# From an anharmonic chain to a strain soliton in sapphire

Identical masses $m$ sit on a line at equilibrium spacing $h$, each joined to its two neighbours. A bond lengthened by $d$ pulls its ends together with the force $k(d+\alpha_* d^2)$, where $k>0$. This is the α-FPUT chain. The problems below turn it into the Korteweg–de Vries (KdV) equation, find the solitary pulse of that equation, and put the pulse into a model of sapphire.

**Conventions.** Lengths are measured in units of $h$ and times in units of $\sqrt{m/k}$, until Problem 7 restores ordinary units. The bond stretch becomes the strain $r=d/h$, positive for a lengthened bond, and the nonlinear coefficient becomes the pure number $\alpha=\alpha_* h$. The chain is infinite and lossless, and the pulses travel to the right.

Cover each solution until you have answered the question marked **Predict**.

## Problem 1. An equation for the bonds

Let $u_n$ be the displacement of mass $n$ and $r_n=u_{n+1}-u_n$ the stretch of the bond to its right. Find the equation of motion of $r_n$.

**Predict:** if both $\alpha$ and every $r_n$ change sign, does the equation change?

### Solution

Write $f(r)=r+\alpha r^2$ for the scaled tension. The right bond pulls mass $n$ forward and the left bond pulls it back, so

$$\ddot u_n=f(r_n)-f(r_{n-1}).$$

Subtract this from the same equation for mass $n+1$:

$$\ddot r_n=f(r_{n+1})-2f(r_n)+f(r_{n-1}).$$

Under $\alpha\to-\alpha$, $r\to-r$ the tension $f$ changes sign, and so do both sides. The equation keeps its form. A stretching pulse in a chain with positive $\alpha$ therefore has a compressive mirror image in the chain with coefficient $-\alpha$.

More is true. Multiply the equation by $\alpha$ and set $s_n=\alpha r_n$. The tension becomes $s+s^2$, and $\alpha$ has disappeared. For a pulse of peak strain $A$, the width and speed can thus depend on $\alpha$ and $A$ through the product $\alpha A$ alone.

## Problem 2. What the lattice does to a weak wave

Drop the quadratic term. Find the frequency of a wave $r_n=e^{i(qn-\omega t)}$ and expand it for small $q>0$. Then find the linear equation that gives the same first correction in a frame moving with the speed of sound.

**Predict:** do the shorter waves run ahead of the long ones or fall behind?

### Solution

The second difference multiplies the wave by $e^{iq}-2+e^{-iq}=-4\sin^2(q/2)$. Hence $\omega^2=4\sin^2(q/2)$, and for a wave moving to the right with $0<q<\pi$,

$$\omega=2\sin\frac q2=q-\frac{q^3}{24}+O(q^5).$$

The long-wave speed is 1 in these units. The phase speed $\omega/q=1-q^2/24+\dots$ falls as $q$ grows from zero, so the shorter waves fall behind.

Let $x=n-t$ be the position in the sound frame. The wave is now $e^{i(qx-\Omega t)}$ with $\Omega=\omega-q=-q^3/24$ to this order. Try the equation $r_t+b\,r_{xxx}=0$, in which subscripts denote derivatives. It gives $-i\Omega-ibq^3=0$, or $\Omega=-bq^3$. Therefore $b=1/24$:

$$r_t+\frac1{24}r_{xxx}=0.$$

## Problem 3. Adding the nonlinearity

First find how a uniform stretch $r_0$ changes the speed of a weak long wave. Then derive the equation that contains both effects.

**Predict:** which nonlinear term should join the equation of Problem 2?

### Solution

Put $r_n=r_0+\eta_n$ and keep terms linear in $\eta_n$. Since $f'(r_0)=1+2\alpha r_0$, the second difference of $\eta$ acquires this factor, and the long-wave speed becomes

$$\sqrt{1+2\alpha r_0}=1+\alpha r_0+O(r_0^2).$$

Relative to the sound frame, a region of strain $r$ moves at about $\alpha r$. That suggests the term $\alpha r r_x$.

To derive it, let a small number $\varepsilon$ set the strength and the length of the pulse together:

$$r_n(t)=\varepsilon^2R(X,T),\qquad X=\varepsilon(n-t),\qquad T=\varepsilon^3t.$$

Here $R$ is smooth, and its derivatives stay of order one as $\varepsilon\to0$. The time derivative acts as $-\varepsilon\partial_X+\varepsilon^3\partial_T$, so that

$$\ddot r=\varepsilon^2\left(\varepsilon^2R_{XX}-2\varepsilon^4R_{XT}+\varepsilon^6R_{TT}\right).$$

A step to the neighbouring bond shifts $X$ by $\varepsilon$. The second difference is therefore $\varepsilon^2\partial_X^2+\varepsilon^4\partial_X^4/12+O(\varepsilon^6)$, and it acts on $\varepsilon^2R+\alpha\varepsilon^4R^2$.

**Predict:** what remains at the lowest order, $\varepsilon^4$?

Both sides give $R_{XX}$, which cancels. This is the purpose of the sound frame. At order $\varepsilon^6$,

$$-2R_{XT}=\frac1{12}R_{XXXX}+\alpha(R^2)_{XX}.$$

Integrate once over $X$. For a pulse that vanishes far ahead together with its derivatives, the integration constant is zero. Division by $-2$ gives $R_T+\alpha RR_X+R_{XXX}/24=0$. Each of these terms corresponds to a term of order $\varepsilon^5$ in the original variables, so

$$\boxed{\,r_t+\alpha r r_x+\frac1{24}r_{xxx}=0\,}$$

with $x=n-t$. The time derivative is taken at fixed $x$.

## Problem 4. Which pulses can keep their shape?

Seek $r=\varphi(z)$ with $z=x-vt$, where $\varphi$ is smooth, not identically zero, and tends to zero with its derivatives on both sides. Here $v$ is the speed in excess of sound. Find $v$ in terms of the peak strain $A$, and find the permitted sign of $A$.

**Predict:** can such a pulse be slower than sound?

### Solution

The KdV equation becomes $-v\varphi'+\alpha\varphi\varphi'+\varphi'''/24=0$. Integrate once, with zero constant because of the tails:

$$-v\varphi+\frac\alpha2\varphi^2+\frac1{24}\varphi''=0.$$

Multiply by $\varphi'$, integrate again, and multiply by 48:

$$\varphi'^2=8\varphi^2(3v-\alpha\varphi).$$

Could $\varphi$ cross zero? At such a point this relation makes $\varphi'$ vanish too. The second-order equation, started from $\varphi=\varphi'=0$, then has the solution $\varphi=0$ everywhere, which was excluded. So $\varphi$ keeps one sign.

A continuous pulse of one sign with vanishing tails has an extremum, with a value $A\neq0$. There $\varphi'=0$, and therefore

$$v=\frac{\alpha A}{3},\qquad \varphi'^2=8\varphi^2(\alpha A-\alpha\varphi).$$

The left side cannot be negative, so $\alpha A\ge\alpha\varphi$ at every point. In the tail $\varphi\to0$, which leaves $\alpha A\ge0$. The value $\alpha A=0$ would need $\alpha=0$. Then $\varphi'=0$ everywhere, and a constant with vanishing tails is zero. Hence

$$\alpha A>0.$$

The pulse is faster than sound. It stretches the bonds if $\alpha>0$ and compresses them if $\alpha<0$.

## Problem 5. The shape of the soliton

Solve the remaining first-order equation, with the crest at $z=0$.

**Predict:** if the peak strain is made four times as large at fixed $\alpha$, what happens to the width?

### Solution

Problem 4 shows that $\varphi/A$ is positive and at most 1, so one may write $\varphi=A/w^2$ with $w\ge1$. Then $\varphi'=-2Aw'/w^3$, and substitution gives

$$\frac{4A^2w'^2}{w^6}=\frac{8\alpha A^3(w^2-1)}{w^6}
\quad\Longrightarrow\quad w'^2=2\alpha A\,(w^2-1).$$

The function $w=\cosh\kappa z$ satisfies this when $\kappa^2=2\alpha A$. It has $w=1$ and $w'=0$ at the crest. The corresponding $\varphi$ also satisfies the second-order equation of Problem 4, whose solution is fixed by $\varphi(0)=A$ and $\varphi'(0)=0$. The pulse is therefore

$$\boxed{\,r=A\,\mathrm{sech}^2\!\left[\sqrt{2\alpha A}\left(x-\frac{\alpha A}{3}t\right)\right],\qquad \alpha A>0\,}$$

The strain is half its peak where $\cosh^2\kappa z=2$. The full width at half maximum is

$$w_{1/2}=\frac{2\,\mathrm{arcosh}\sqrt2}{\sqrt{2\alpha A}}.$$

Four times the peak strain gives half the width and four times the excess speed.

## Problem 6. Back to the discrete chain

In the laboratory frame the pulse depends on $n-Vt$ with $V=1+\alpha A/3=1+\kappa^2/6$. Put it into the bond equation of Problem 1 and compare powers of $\kappa$. Then find how far the pulse moves each mass.

**Predict:** at which power of $\kappa$ can the two sides first differ?

### Solution

Let $X=\kappa(n-Vt)$ and $S=\mathrm{sech}^2X$. Since $A=\kappa^2/(2\alpha)$, the left side of the bond equation is

$$\ddot r=\frac{\kappa^4}{2\alpha}\left(1+\frac{\kappa^2}{6}\right)^2S''.$$

Neighbouring bonds differ by $\kappa$ in $X$, and the tension is $\kappa^2S/(2\alpha)+\kappa^4S^2/(4\alpha)$. Its second difference is

$$\frac{\kappa^4}{2\alpha}S''+\kappa^6\left[\frac{S''''}{24\alpha}+\frac{(S^2)''}{4\alpha}\right]+O(\kappa^8).$$

The terms in $\kappa^4$ agree. Those in $\kappa^6$ agree if $S''/6=S''''/24+(S^2)''/4$. This follows by differentiating $S''=4S-6S^2$ twice, and $\mathrm{sech}^2X$ obeys that identity. Odd powers are absent, so the first possible difference is at $\kappa^8$.

For the displacement, add the stretches of all bonds. In the long-wave limit the sum becomes an integral:

$$u(+\infty)-u(-\infty)=\int_{-\infty}^{\infty}A\,\mathrm{sech}^2(\kappa z)\,dz=\frac{2A}{\kappa}.$$

The masses far ahead are still at $u=0$. Those behind have been displaced by $-2A/\kappa$. A compressive pulse, with $A<0$, leaves them shifted forward.

## Problem 7. A strain soliton in sapphire

Consider a plane longitudinal pulse along the $c$ axis of sapphire (corundum, Al₂O₃), with no lateral strain. Build a chain with the crystal's elastic stiffness and find the width, speed and displacement of its soliton.

**The model.** The compiled lattice constants are $a=$ 4.7589 Å and $c=$ 12.991 Å (Lallet 2009). The compiled stiffness is $C_{33}=$ 500.9 GPa (Oses 2018), with axis 3 along $c$. The atomic masses are 26.98 amu for Al and 16.00 amu for O.

The chain has these assumed parameters:

- The hexagonal cell of height $c$ is replaced by 6 equally spaced rigid planes, each with one Al₂O₃ unit per base area of the cell.
- Neighbouring planes alone interact, with nonlinear coefficient $\alpha=-3$.
- The peak strain has magnitude 0.002.

**Predict:** must this soliton stretch or compress the crystal?

### Solution

**Sign.** The coefficient $\alpha$ is negative, so $\alpha A>0$ requires $A<0$. The soliton is compressive, with $A=-0.002$. A tensile pulse in this chain has no solitary form within the KdV equation.

**Spring and mass.** The base area of the cell is $\mathcal A=\sqrt3\,a^2/2$, and the spacing is $h=c/6=$ 2.17 Å. One site carries the mass $M=2m_{\rm Al}+3m_{\rm O}$. A small stretch $d$ is a strain $d/h$ and needs the force $C_{33}\mathcal A\,d/h$, so $k=C_{33}\mathcal A/h$.

**Sound speed.** One unit of speed in the scaled chain is

$$c_0=h\sqrt{\frac kM}=\sqrt{\frac{C_{33}}{\rho}},\qquad \rho=\frac{M}{\mathcal A h}.$$

The model density is 3990 kg/m³, and the sound speed is $c_0=$ 11.2 km/s.

**Predict:** does the width in planes depend on $C_{33}$?

**Width.** It does not, because $\kappa=\sqrt{2\alpha A}$ contains neither stiffness nor mass. Here $\kappa=$ 0.110, and the full width at half maximum is 16.1 spacings, or

$$W=h\,w_{1/2}.$$

This equals 3.48 nm.

The strain $r$ is plotted against the distance from the crest for this pulse and for one with four times the peak strain, $A=-0.008$, at the same $\alpha=-3$ and the same plane spacing $h$. Both curves dip below zero, because the pulses are compressive, and the deeper one is half as wide at half its depth.

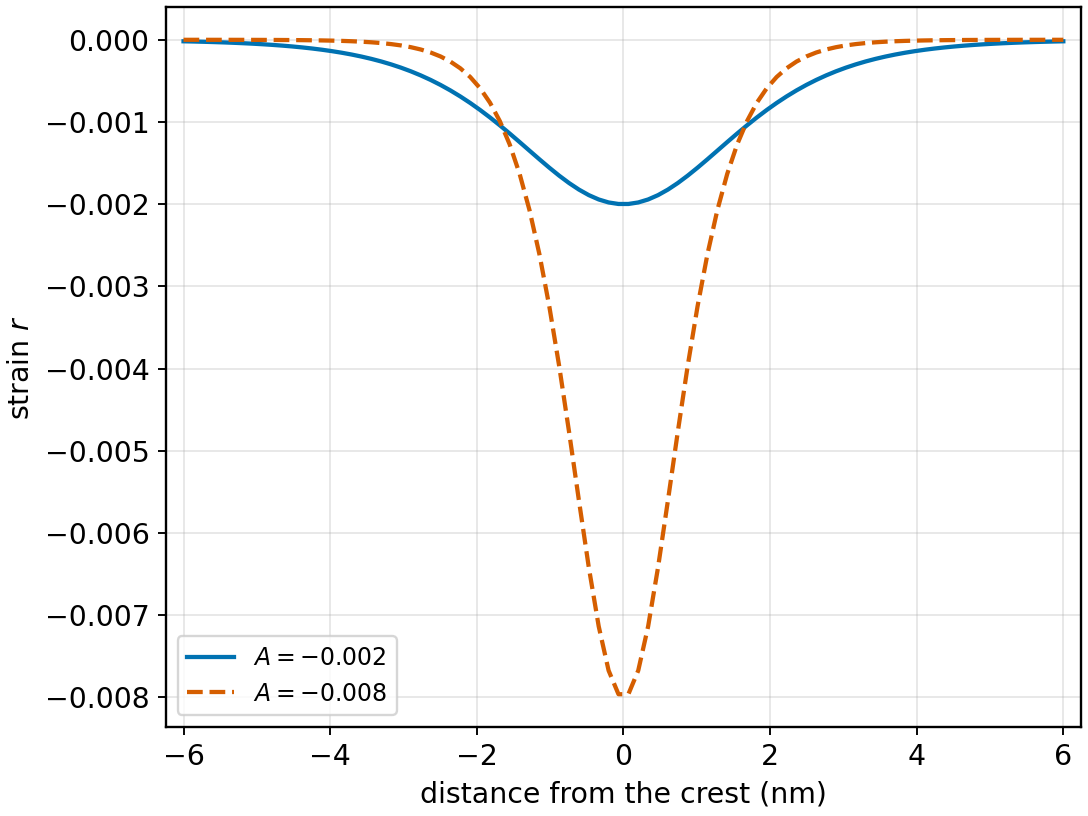

**Speed.** In ordinary units the pulse travels at $c_0(1+\alpha A/3)$. Its excess over sound is 22.4 m/s, a fraction 0.200 percent of $c_0$. At a fixed point the strain stays above half its peak for 0.310 ps.

To move ahead of a sound signal by its own width $W$, the soliton needs the time $W/(c_0\alpha A/3)$. Sound meanwhile travels $3W/(\alpha A)=$ 1.74 µm.

**Displacement.** With the spacing restored, each plane is left shifted forward by $-2hA/\kappa=$ 0.0791 Å.

**A check on the discrete chain.** At the crest, the left side of the bond equation is $-2A\kappa^2V^2$, with $V=1+\alpha A/3$. The right side is $2[f(r_1)-f(A)]$, with $r_1=A\,\mathrm{sech}^2\kappa$. For the present parameters their relative difference is 1.2 × 10⁻⁴, which is below one part in a thousand.

| Soliton of the model chain | Value |
|---|---|
| Peak strain | −0.002 |
| Full width at half maximum | 3.48 nm |
| Speed in excess of sound | 22.4 m/s |
| Forward shift of each plane | 0.0791 Å |

These values belong to the model chain. They rest on its assumed planes, nearest-plane forces, nonlinear coefficient and peak strain, and on the long-wave, weak-strain limit that led to the KdV equation.